## Worked problem: the first dispersive correction to the Debye spectrum of KCl

### Statement

Take KCl as a harmonic crystal and count its acoustic modes at frequencies $\nu=\omega/2\pi$ up to 1 THz. Compiled values for rock-salt KCl are:

| Quantity | Value | Source |
|---|---|---|
| lattice constant $a$ | 6.29 Å | 300 K, listed by Wikipedia |
| $C_{11}$ | 40.78 GPa | temperature not stated, Oses 2018 |
| $C_{12}$ | 6.9 GPa | same |
| $C_{44}$ | 6.33 GPa | same |

The atomic masses are 39.098 amu for K and 35.45 amu for Cl.

For the dispersion, assume a model with forces of finite range. Along every direction, each acoustic branch $j$ follows

$$\omega_j=v_jq\,(1-\gamma q^2+\dots),$$

with one common $\gamma$. Its value is that of rigid (100) planes, spaced by $d=a/2$ and coupled to their nearest neighbours. The speeds $v_j$ depend on direction and follow from the elastic constants.

1. Derive the mode density through order $\omega^4$.
2. Evaluate both terms at 0.5 THz and 1 THz.
3. Find the frequency at which the $\omega^4$ term is one tenth of the Debye term.
4. Compare the two-term result with the one obtained when the nearest-plane dispersion law is kept to all orders.

Convention: $g(\omega)\,d\omega$ is the number of modes in $d\omega$ for a crystal of volume $V$, and $\langle\cdot\rangle$ is the average over directions of $\mathbf q$.

### Solution

**Why the powers are even.** Every ion of the rock-salt structure is an inversion centre. The dynamical matrix can therefore be written as a sum of force constants times $\cos(\mathbf q\cdot\mathbf r)$. For forces of finite range this sum is finite, so along a fixed direction the matrix is real, symmetric and analytic in $q^2$. By Rellich's theorem its eigenvalues $\omega^2$ can be chosen analytic in $q^2$ too. An acoustic eigenvalue vanishes at $q=0$, hence

$$\omega^2=v^2q^2(1-2\gamma q^2+\dots),\qquad \omega=vq(1-\gamma q^2+\dots).$$

**Mode density.** Inverting the series for the root that vanishes with $\omega$ gives

$$q=\frac{\omega}{v}\left(1+\frac{\gamma\omega^2}{v^2}+\dots\right),\qquad q^3=\frac{\omega^3}{v^3}+\frac{3\gamma\omega^5}{v^5}+\dots$$

The allowed wavevectors have density $V/(2\pi)^3$. The number of modes below $\omega$ is thus $\frac{V}{(2\pi)^3}\frac{4\pi}{3}\sum_j\langle q_j^3\rangle$, and its derivative is

$$g(\omega)=\frac{V}{2\pi^2}\sum_j\left[\langle v_j^{-3}\rangle\,\omega^2+5\gamma\,\langle v_j^{-5}\rangle\,\omega^4+\dots\right].$$

The first term is the Debye spectrum. A positive $\gamma$ lowers the frequencies and adds modes at fixed $\omega$.

**The coefficient $\gamma$.** Let each plane have mass $M$ and be joined to its neighbours by springs $K$. The equation of motion $M\ddot u_n=K(u_{n+1}+u_{n-1}-2u_n)$ gives

$$\omega=\frac{2v}{d}\sin\frac{qd}{2}=vq\left(1-\frac{d^2q^2}{24}+\dots\right),\qquad v=d\sqrt{K/M}.$$

Hence $\gamma=d^2/24$. With $d=$ 0.315 nm, $\gamma=$ 0.00412 nm².

**Sound speeds.** The cubic cell holds four formula units, so

$$\rho=\frac{4(m_{\rm K}+m_{\rm Cl})}{a^3}=\ $$ 1990 kg/m³.

Write $v_j=v_0\sqrt{\lambda_j}$ with $v_0=\sqrt{C_{44}/\rho}=$ 1780 m/s. For the unit vector $\mathbf n=\mathbf q/q$, the Christoffel matrix divided by $C_{44}$ is the unit matrix plus a matrix with diagonal elements $An_i^2$ and off-diagonal elements $Bn_in_k$, where

$$A=\frac{C_{11}-C_{44}}{C_{44}},\qquad B=\frac{C_{12}+C_{44}}{C_{44}}.$$

Here $A=$ 5.44 and $B=$ 2.09. With $\lambda=1+\mu$, the secular equation becomes

$$\mu^3-A\mu^2+(A^2-B^2)S\mu-(A-B)^2(A+2B)P=0,$$

$$S=n_x^2n_y^2+n_y^2n_z^2+n_z^2n_x^2,\qquad P=n_x^2n_y^2n_z^2.$$

Its three roots, for $k=0,1,2$, are

$$\mu_k=\frac{1}{3}\left[A+2D\cos\left(\theta-\frac{2\pi k}{3}\right)\right],\qquad D=\sqrt{A^2-3(A^2-B^2)S},$$

$$\cos3\theta=\frac{2A^3-9A(A^2-B^2)S+27(A-B)^2(A+2B)P}{2D^3},\qquad 0\le\theta\le\frac{\pi}{3}.$$

Since $A>B>0$, the added matrix is a sum of two positive semidefinite parts, $(A-B)\,{\rm diag}(n_i^2)$ and $B\,\mathbf n\mathbf n^{T}$. Therefore $\lambda_j\ge1$, and $v_0$ is the lowest speed, reached by the transverse waves along [100].

**Directional averages.** Put $n_z=u$ and let $\varphi$ be the azimuth. Cubic symmetry reduces the average to

$$\langle f\rangle=\frac{4}{\pi}\int_0^{\pi/4}d\varphi\int_0^1du\,f(u,\varphi).$$

Numerical integration gives two pure numbers:

- $I_3=\sum_j\langle\lambda_j^{-3/2}\rangle=$ 1.267
- $I_5=\sum_j\langle\lambda_j^{-5/2}\rangle=$ 0.9395

The sums over speeds are then

- $\sum_j\langle v_j^{-3}\rangle=I_3/v_0^3=$ 2.23 × 10⁻¹⁰ s³/m³
- $\sum_j\langle v_j^{-5}\rangle=I_5/v_0^5=$ 5.20 × 10⁻¹⁷ s⁵/m⁵

**Spectrum per unit frequency.** Per unit volume and unit $\nu$, the density is $G(\nu)=2\pi g(\omega)/V=G_2+G_4+\dots$, with

$$G_2=4\pi\nu^2\sum_j\langle v_j^{-3}\rangle,\qquad G_4=80\pi^3\gamma\nu^4\sum_j\langle v_j^{-5}\rangle.$$

| $\nu$ (THz) | $G_2$ (THz⁻¹ nm⁻³) | $G_4$ (THz⁻¹ nm⁻³) | $G_4/G_2$ (%) |
|---|---|---|---|
| 0.5 | 0.702 | 0.0333 | 4.74 |
| 1 | 2.81 | 0.532 | 19.0 |

Doubling the frequency multiplies the relative correction by four, because

$$\frac{G_4}{G_2}=\frac{5\gamma(2\pi\nu)^2}{v_0^2}\frac{I_5}{I_3}.$$

**One-tenth frequency.** Setting this ratio to $1/10$ gives

$$\nu_{1/10}=\frac{v_0}{2\pi}\sqrt{\frac{I_3}{50\,\gamma I_5}}=\ $$ 0.726 THz.

**All orders of the sine law.** Now assume that $\omega=(2v_j/d)\sin(qd/2)$ holds along every direction. With $x=\omega d/(2v_0)$,

$$q_j=\frac{2}{d}\arcsin\frac{x}{\sqrt{\lambda_j}},\qquad \frac{G}{G_2}=\frac{1}{I_3}\sum_j\left\langle\frac{\arcsin^2(x/\sqrt{\lambda_j})}{x^2\sqrt{\lambda_j-x^2}}\right\rangle.$$

At 1 THz, $x=$ 0.554. This is below 1, so every branch has a real wavevector. The largest one is 3.73 nm⁻¹, which is less than the distance $\sqrt3\,\pi/a=$ 8.65 nm⁻¹ from the zone centre to the nearest zone face. The counted modes therefore lie inside the first Brillouin zone.

| $\nu$ (THz) | two terms, $1+G_4/G_2$ | full sine law, $G/G_2$ |
|---|---|---|
| 0.5 | 1.047 | 1.050 |
| 1 | 1.190 | 1.243 |

The two-term result is the lower one in both rows, since the power series of $\arcsin s$ and $(1-s^2)^{-1/2}$ have no negative coefficients. The two columns agree within one per cent at 0.5 THz. At 1 THz the omitted terms amount to 5.4 % of the Debye term.

The comparison of the two-term result with the full sine law is plotted here relative to the Debye term, for the elastic constants of KCl and the fixed plane spacing $d=$ 0.315 nm. The curve is the two-term result, and the points are the full sine law at 0.5 and 1 THz. The first point lies almost on the curve, the second clearly above it.

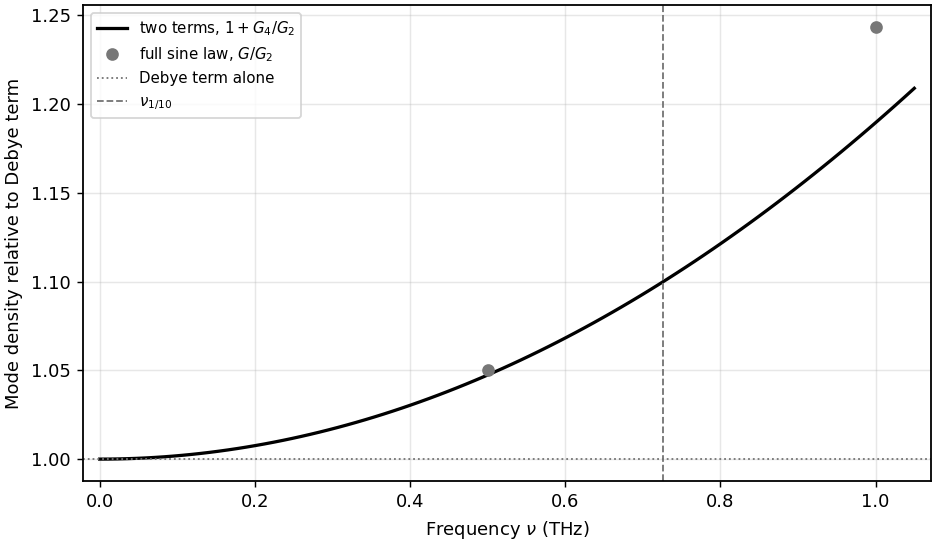

**Result.** In this model, with the elastic constants of KCl, the mode density per unit volume and frequency at 0.5 THz is $G_2+G_4=$ 0.735 THz⁻¹ nm⁻³, and the $\omega^4$ term reaches one tenth of the Debye term at 0.726 THz.